# The smallest analysable voxel in three-dimensional SIMS

## Premises and conventions

In secondary ion mass spectrometry (SIMS) a beam of primary ions sputters atoms from a solid, and a mass spectrometer counts some of them as ions. Scanning the beam over the receding surface gives each count two lateral coordinates and a depth. The counts are collected in volume elements called voxels, which are cubes of edge $a$ unless another shape is named.

The solid has $n$ atoms per unit volume. The element to be measured, the analyte, has atomic fraction $c$ and concentration $C=nc$. Its **useful yield** $\eta$ is the mean number of analyte ions counted per analyte atom sputtered. It combines ionisation, transmission and detection in one number, with $0<\eta\le 1$.

Angle brackets denote a mean and $\operatorname{Var}$ a variance. The **relative precision** $r$ of an estimate is its standard deviation divided by its mean, so a smaller $r$ is a better measurement. A voxel is **analysable** at a target precision $p$ if $r\le p$.

The derivation rests on five premises.

1. **Random placement.** Each atomic site holds an analyte atom with probability $c$, independently of the other sites, and $c$ is uniform over the region sampled.
2. **Independent detection.** Each analyte atom is sputtered once. It gives one count with probability $\eta$ and none otherwise, independently of the other atoms.
3. **Known calibration.** The yield $\eta$, the density $n$ and the voxel dimensions are known constants.
4. **No background.** Every count comes from the analyte. Problem 8 relaxes this premise.
5. **Uniform erosion.** The surface recedes as a plane, and atoms stay at their sites until they are sputtered.

Problems 1 to 4 assign each count to the voxel that held the atom. Problem 5 introduces a beam of finite width.

## Problem 1. A voxel with a fixed content

A voxel contains $N$ analyte atoms and is sputtered away completely. Find the mean and variance of the number $K$ of counts, and the precision with which $K$ measures $N$.

**Solution.** Define the generating function $G(s)=\langle s^K\rangle$. Differentiation at $s=1$ gives $G'(1)=\langle K\rangle$ and $G''(1)=\langle K(K-1)\rangle$, so

$$\langle K\rangle=G'(1),\qquad \operatorname{Var}K=G''(1)+G'(1)-G'(1)^2. \tag{1}$$

A single atom gives no count with probability $1-\eta$ and one count with probability $\eta$. Its generating function is therefore $1-\eta+\eta s$.

> **Predict the next step.** How do the generating functions of $N$ independent atoms combine? How much scatter should remain at $\eta=1$?

The counts add, so the factors $s^K$ multiply. The mean of a product of independent factors is the product of their means, which gives the generating function of a binomial distribution:

$$G_N(s)=(1-\eta+\eta s)^N. \tag{2}$$

Here $G_N'(1)=N\eta$ and $G_N''(1)=N(N-1)\eta^2$. Equation (1) then gives the mean $N\eta$ and the variance $N\eta(1-\eta)$. The estimate $K/\eta$ has mean $N$ and relative precision

$$r_N=\sqrt{\frac{1-\eta}{\eta N}}. \tag{3}$$

At $\eta=1$ the scatter vanishes, because every atom in the voxel is counted.

## Problem 2. A voxel with a random content

The voxel has $M=na^3$ atomic sites, with $M$ taken as a whole number. Let the sites be occupied according to premise 1. Find the mean and variance of $K$.

**Solution.** Occupying $M$ sites with probability $c$ is the same kind of trial as detecting $N$ atoms with probability $\eta$. The content $N$ is therefore binomial, with mean $Mc$, variance $Mc(1-c)$ and generating function

$$\langle z^N\rangle=(1-c+cz)^M.$$

> **Predict the next step.** Equation (2) must now be averaged over $N$. What should be substituted for $z$? Will the count still be free of scatter at $\eta=1$?

Equation (2) has the form $z^N$ with $z=1-\eta+\eta s$. Its average is

$$G(s)=(1-\eta c+\eta cs)^M. \tag{4}$$

Placement and detection have merged into one trial per site, with success probability $\eta c$. Writing $\mu$ for the mean count and applying equation (1) gives

$$\mu=\eta nca^3,\qquad \operatorname{Var}K=\mu(1-\eta c). \tag{5}$$

The variance splits into two parts:

$$\mu(1-\eta c)=Mc\,\eta(1-\eta)+\eta^2\,Mc(1-c).$$

The first is the detection variance of Problem 1 averaged over $N$. The second is the variance of the content, scaled by $\eta^2$. At $\eta=1$ the first part vanishes, but the second remains for $0<c<1$: voxels cut from the same uniformly doped solid hold different numbers of analyte atoms.

## Problem 3. The dilute limit

Find the distribution of $K$ for $\eta c\ll1$. Construct an estimate of $c$ and find its relative precision.

**Solution.** Put $\eta c=\mu/M$ in equation (4) and take the logarithm:

$$\ln G(s)=M\ln\left[1+\frac{\mu(s-1)}{M}\right].$$

> **Predict the next step.** Let $M$ grow at fixed $\mu$, so that $\eta c$ tends to zero. How many parameters does the distribution keep?

The right side tends to $\mu(s-1)$, so $G(s)=e^{-\mu}e^{\mu s}$, and the single parameter $\mu$ remains. The coefficient of $s^K$ is the probability of $K$ counts:

$$P(K)=e^{-\mu}\frac{\mu^K}{K!}. \tag{6}$$

This is the Poisson distribution. By equation (1) its mean and variance both equal $\mu$, and the probability of an empty voxel record is $P(0)=e^{-\mu}$.

The estimate $\hat c=K/(\eta na^3)$ has mean $c$, which is to say that it is unbiased. By premise 3 its denominator is a constant, so it has the same relative precision as $K$:

$$r=\frac{\sqrt\mu}{\mu}=\frac{1}{\sqrt{\eta nca^3}}. \tag{7}$$

The binomial variance in equation (5) would multiply this by $\sqrt{1-\eta c}$. From here on the dilute limit $\eta c\ll1$ is a sixth premise.

## Problem 4. The smallest cube

Find the smallest edge at which a cubic voxel is analysable at the target $p$. Determine how it responds to changes in $\eta$ and $p$.

**Solution.** By equation (7), the condition $r\le p$ is a condition on the mean count:

$$\mu\ge\frac{1}{p^2}.$$

> **Predict the next step.** Convert this number of counts into a number of analyte atoms, then into a volume, then into a length. Which power of $p$ appears in the length?

A mean of $1/p^2$ counts takes a mean of $1/(p^2\eta)$ analyte atoms. At concentration $nc$ these occupy the volume

$$V_{\min}=\frac{1}{p^2\eta nc}. \tag{8}$$

The cube root gives the result:

$$\boxed{\,a\ge a_{\min}=\left(\frac{1}{p^2\eta nc}\right)^{1/3}} \tag{9}$$

The edge scales as $p^{-2/3}$, $\eta^{-1/3}$ and $C^{-1/3}$. Halving $p$ multiplies it by 1.59. Halving the edge at fixed $p$ and $C$ takes 8 times the useful yield. Since $\eta\le1$, raising the yield cannot bring the edge below $(p^2C)^{-1/3}$.

Equation (9) concerns the atomic fraction $c$ that governs the placement. If the aim is instead the number of atoms that one particular voxel happens to hold, equation (3) applies. For a content $N=nca^3$, the condition $r_N\le p$ gives the edge $(1-\eta)^{1/3}a_{\min}$, which tends to $a_{\min}$ in ratio as $\eta$ tends to zero.

## Problem 5. Beam current and beam width

A beam of singly charged ions carries a current $I$, and $e$ is the elementary charge. Each ion removes $Y$ atoms on average. Take $Y$ and $\eta$ to be independent of current and focus, and the local removal rate to be proportional to the local ion flux.

The beam has the lateral profile $g(x)g(y)$, with $\int g(x)\,dx=1$. Its centre scans uniformly over a field much wider than the beam and the voxel, many times while the surface recedes by $a$. A count is booked to the voxel over which the beam centre lies. Find the distribution of the counts booked to one voxel.

**Solution.** Let the beam centre spend a total time $t$ over the square $0\le x,y\le a$ while a layer of thickness $a$ is removed. It delivers $It/e$ ions, which remove $YIt/e$ atoms. Under uniform erosion each such square accounts for $na^3$ atoms, so

$$t=\frac{e\,na^3}{YI}. \tag{10}$$

The count rate is $\eta cYI/e$. Multiplying it by $t$ gives $\eta nca^3$, in which both $I$ and $Y$ have cancelled. A weaker beam collects the same mean count over a longer time.

> **Predict the next step.** A wide beam books some atoms of this voxel to its neighbours, and some of theirs to this voxel. Does the net count rise, fall or stay the same?

An atom at $(x,y)$ in the layer is sputtered while the beam centre lies over the square with probability $h(x)h(y)$, where

$$h(x)=\int_0^a g(x-x')\,dx'.$$

Integrating over all $x$ and exchanging the order of integration gives

$$\int_{-\infty}^{\infty}h(x)\,dx=\int_0^a dx'=a.$$

Each site thus yields a booked count with probability $\eta c\,h(x)h(y)$, independently of the others. The generating function is the product of the factors $1+\eta c\,h(x)h(y)(s-1)$ over the sites. In the dilute limit its logarithm is $s-1$ times the sum of these probabilities. The layer has $na$ sites per unit area, and writing the sum as an integral gives a Poisson distribution with mean

$$\mu=\eta c\,na\left[\int_{-\infty}^{\infty}h(x)\,dx\right]^2=\eta nca^3. \tag{11}$$

The profile $g$ has dropped out. Equations (7) and (9) therefore hold however finely the beam is focused.

## Problem 6. What focusing changes

Take a Gaussian profile $g(u)=e^{-u^2/2\sigma^2}/(\sqrt{2\pi}\,\sigma)$ of standard deviation $\sigma$. Find the fraction $f$ of the mean booked count that comes from atoms inside the voxel.

**Solution.** Restrict both lateral integrals in equation (11) to the voxel and divide by the full mean:

$$f=\left[\frac1a\int_0^a h(x)\,dx\right]^2.$$

> **Predict the next step.** On which combination of $a$ and $\sigma$ can $f$ depend, and what is its limit for a point beam?

The bracket is a double integral of $g(x-x')$ over $0\le x,x'\le a$. At a fixed difference $u=x-x'$, the variable $x$ runs over an interval of length $a-|u|$, so

$$\frac1a\int_0^a h(x)\,dx=\int_{-a}^{a}\left(1-\frac{|u|}{a}\right)g(u)\,du.$$

The first term is an error function. The second follows from $\int_0^a u\,g(u)\,du=\sigma(1-e^{-a^2/2\sigma^2})/\sqrt{2\pi}$. Together they give

$$f=\left[\operatorname{erf}\left(\frac{a}{\sqrt2\,\sigma}\right)-\sqrt{\frac2\pi}\,\frac{\sigma}{a}\left(1-e^{-a^2/2\sigma^2}\right)\right]^2. \tag{12}$$

This depends on the ratio $\sigma/a$ and tends to 1 as that ratio tends to zero. Focusing confines the origin of the counts to the voxel, while their mean number stays fixed by equation (11).

## Problem 7. Finer sampling and better processing

A point beam divides the voxel into disjoint cells of volumes $v_j$, with $\sum_j v_j=a^3$, and records a separate count $K_j$ for each. Can an unbiased estimate of $c$ built from these counts improve on equation (7)?

**Solution.** By premises 1 and 2 the cells give independent counts. Each is Poisson distributed with mean $\mu_j=\eta ncv_j$. By equation (6), the logarithm of the probability $L$ of the whole record is

$$\ln L=\sum_j\left(K_j\ln\mu_j-\mu_j-\ln K_j!\right).$$

> **Predict the next step.** Differentiate with respect to $c$. Does the result depend on how the counts are shared among the cells?

Since $\partial\mu_j/\partial c=\mu_j/c$, the derivative is

$$\frac{\partial\ln L}{\partial c}=\sum_j\frac{K_j-\mu_j}{c}=\frac{K-\mu}{c}.$$

The record enters through its total $K=\sum_jK_j$. The Fisher information $J$, defined as the mean square of this derivative, is

$$J=\frac{\operatorname{Var}K}{c^2}=\frac{\mu}{c^2}.$$

The Cramér–Rao inequality states that an unbiased estimate has variance at least $1/J$, provided the probabilities are smooth in the parameter, can be differentiated under the sum, and have a set of possible outcomes that does not depend on it. The Poisson distribution meets these conditions for $c>0$. Hence

$$r\ge\frac{1}{c\sqrt J}=\frac{1}{\sqrt\mu}.$$

The estimate $\hat c$ of Problem 3 already attains this bound. An estimate that also uses neighbouring voxels obeys the same inequality with the total volume drawn upon, so equation (8) then bounds that total volume.

## Problem 8. Other shapes and a background

(a) Find the smallest width $w$ of an analysable voxel of dimensions $w\times w\times d$, where $d$ is its depth.

(b) For a cube, add an independent Poisson background of known mean $\eta C_ba^3$, where $C_b$ is the background expressed as a concentration. Find the new smallest edge.

**Solution.** (a) The shape entered Problems 2 and 3 through the number of sites. Equation (8) therefore holds for any shape, and

$$w\ge\sqrt{\frac{V_{\min}}{d}}. \tag{13}$$

Halving the depth multiplies the smallest width by $\sqrt2$. A box with all three edges shorter than $a_{\min}$ has a volume below $V_{\min}$, so every analysable box has at least one edge of $a_{\min}$ or more.

> **Predict the next step.** The mean background is known and can be subtracted. Does the subtraction also remove its scatter?

(b) The generating functions of signal and background multiply, so the total count is Poisson distributed with mean $\eta(C+C_b)a^3$. The estimate $\hat C=K/(\eta a^3)-C_b$ is unbiased. Subtracting a constant leaves a variance unchanged, so

$$\operatorname{Var}\hat C=\frac{C+C_b}{\eta a^3},\qquad r^2=\frac{1+C_b/C}{\eta Ca^3}.$$

The condition $r\le p$ becomes

$$a\ge\left(1+\frac{C_b}{C}\right)^{1/3}a_{\min}. \tag{14}$$

The prefactor exceeds 1 for $C_b>0$, so equation (9) remains a lower bound in the presence of this background.

## Problem 9. Arsenic in silicon under caesium ions

A silicon source region contains arsenic at a concentration of 10¹⁹ cm⁻³ and is profiled with Cs⁺ ions. The target precision is 10%. Describe the measurement by a model that obeys the six premises and has the following assumed parameters, so that the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Atomic density $n$ | 5 × 10²² cm⁻³ |
| Useful yield $\eta$ for arsenic | 0.005 |
| Sputter yield $Y$ | 2 atoms per ion |
| Cs⁺ current $I$ | 10⁻¹² A |
| Width $\sigma$ of a broad beam | 25 nm |
| Width $\sigma$ of a fine beam | 5 nm |

Take the doped region to be larger than the volume sampled.

(a) Find the smallest analysable cube, its arsenic content and its sputtering time.

(b) Compare the two beams, and test a voxel of edge 10 nm.

(c) Tabulate the smallest edge for other yields and targets.

**Solution.** (a) The atomic fraction is $c=C/n$ = 2.00 × 10⁻⁴. The product $\eta c$ is 1.00 × 10⁻⁶, which satisfies the dilute premise.

> **Predict the next step.** Which of the six assumed parameters does the smallest edge depend on?

Equation (9) contains $n$ and $c$ through their product, which is the given concentration, and it contains none of $Y$, $I$ and $\sigma$. The useful yield is the one assumed parameter that enters.

The target requires a mean of 100 counts, and therefore a mean of 20000 arsenic atoms. By equation (8) these occupy 2.00 × 10⁶ nm³. The smallest analysable cube has the edge

**$a_{\min}$ = 126 nm.**

Removing it takes 5.00 × 10⁷ Cs⁺ ions, which by equation (10) arrive in 8.01 s. A background equal to the signal would raise the edge to 159 nm by equation (14).

(b) At the edge $a_{\min}$, equation (12) gives $f$ = 0.708 for the broad beam and $f$ = 0.938 for the fine beam.

> **Predict the next step.** The fine beam draws more of its counts from inside the voxel. Does it make the 10 nm voxel analysable?

By equation (11) the two beams give the same mean count. The small voxel holds on average 10 arsenic atoms and gives a mean of 0.0500 counts. It records nothing with a probability of 95.1%, and its relative precision is 447%. Even at $\eta=1$ the precision would be 31.6%, which misses the target.

(c) Equation (9) gives the following edges for the model's yield, for two further assumed yields, and for the upper limit $\eta=1$.

| Useful yield | $p$ = 30% | $p$ = 10% | $p$ = 3% |
|---|---|---|---|
| 0.001 | 104 nm | 215 nm | 481 nm |
| 0.005 | 60.6 nm | 126 nm | 281 nm |
| 0.05 | 28.1 nm | 58.5 nm | 130 nm |
| 1 | 10.4 nm | 21.5 nm | 48.1 nm |

In the last row every arsenic atom is counted, and the remaining scatter is that of the random placement found in Problem 2.

How large must a cube be to reach a given precision? The plot shows $r$ from equation (7) against the edge $a$ for the four yields of the table, with the arsenic concentration fixed at 10¹⁹ cm⁻³. Each line falls as $a^{-3/2}$ and crosses the 10% target at its smallest analysable edge, which is 126 nm for the model's yield and still 21.5 nm at $\eta=1$.

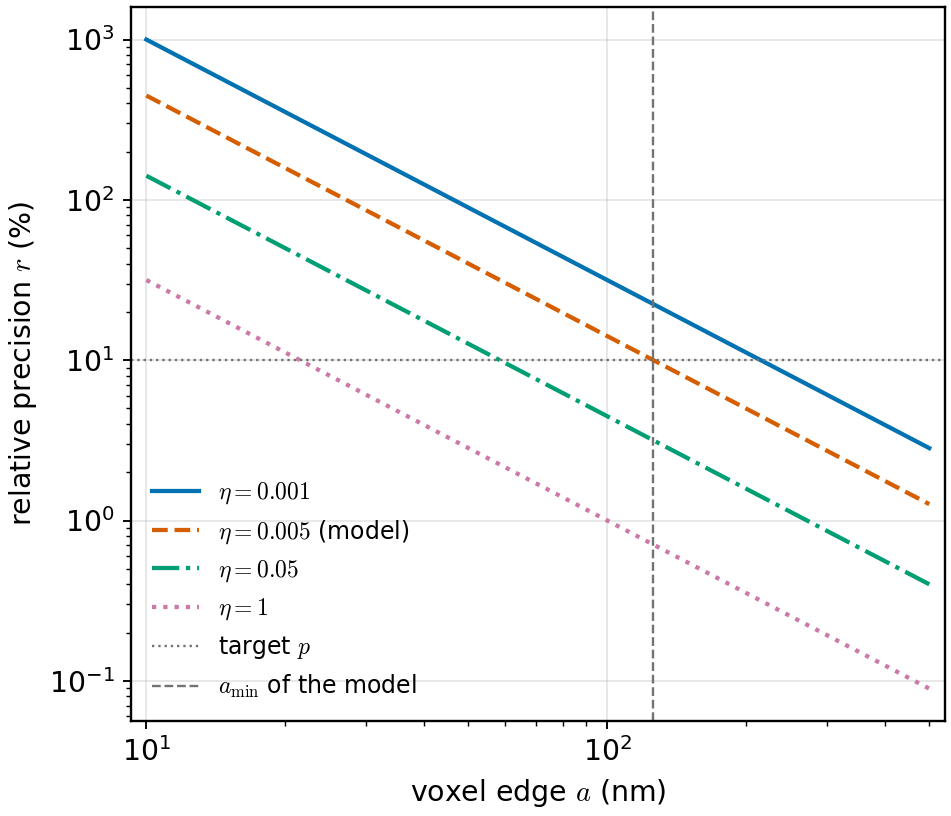

## Problem 10. A source region of finite size

Keep the concentration, useful yield and target of Problem 9. Confine the arsenic to a box with an assumed square face of side 60 nm and an assumed depth of 20 nm, and collect all the counts from this box. Is the source region analysable? If it is not, find the yield, or the number of equally doped regions, that would meet the target.

**Solution.** The region has the volume $V_s$ = 72000 nm³ and holds on average 720 arsenic atoms.

> **Predict the next step.** Compare $V_s$ with $V_{\min}$. Can the region be divided into analysable voxels?

Its volume is smaller than $V_{\min}$, so even the whole region, taken as a single voxel, misses the target. It gives a mean of 3.60 counts and a relative precision of 52.7%. At its depth, equation (13) asks for a width of 316 nm, which exceeds the width of the region.

Solving equation (8) for the yield at the volume $V_s$ gives $\eta=1/(p^2CV_s)$ = 0.139. At that yield the whole region becomes one analysable voxel.

Alternatively, the independent counts of $m$ equally doped regions can be added to estimate their common concentration. Their sum is Poisson distributed with mean $m\eta CV_s$, so the target requires $m\ge V_{\min}/V_s$, or at least 28 regions.

With the assumed useful yield of 0.005, measuring arsenic at 10¹⁹ cm⁻³ to 10% thus consumes at least the volume of a cube of edge 126 nm, however finely the Cs⁺ beam is focused.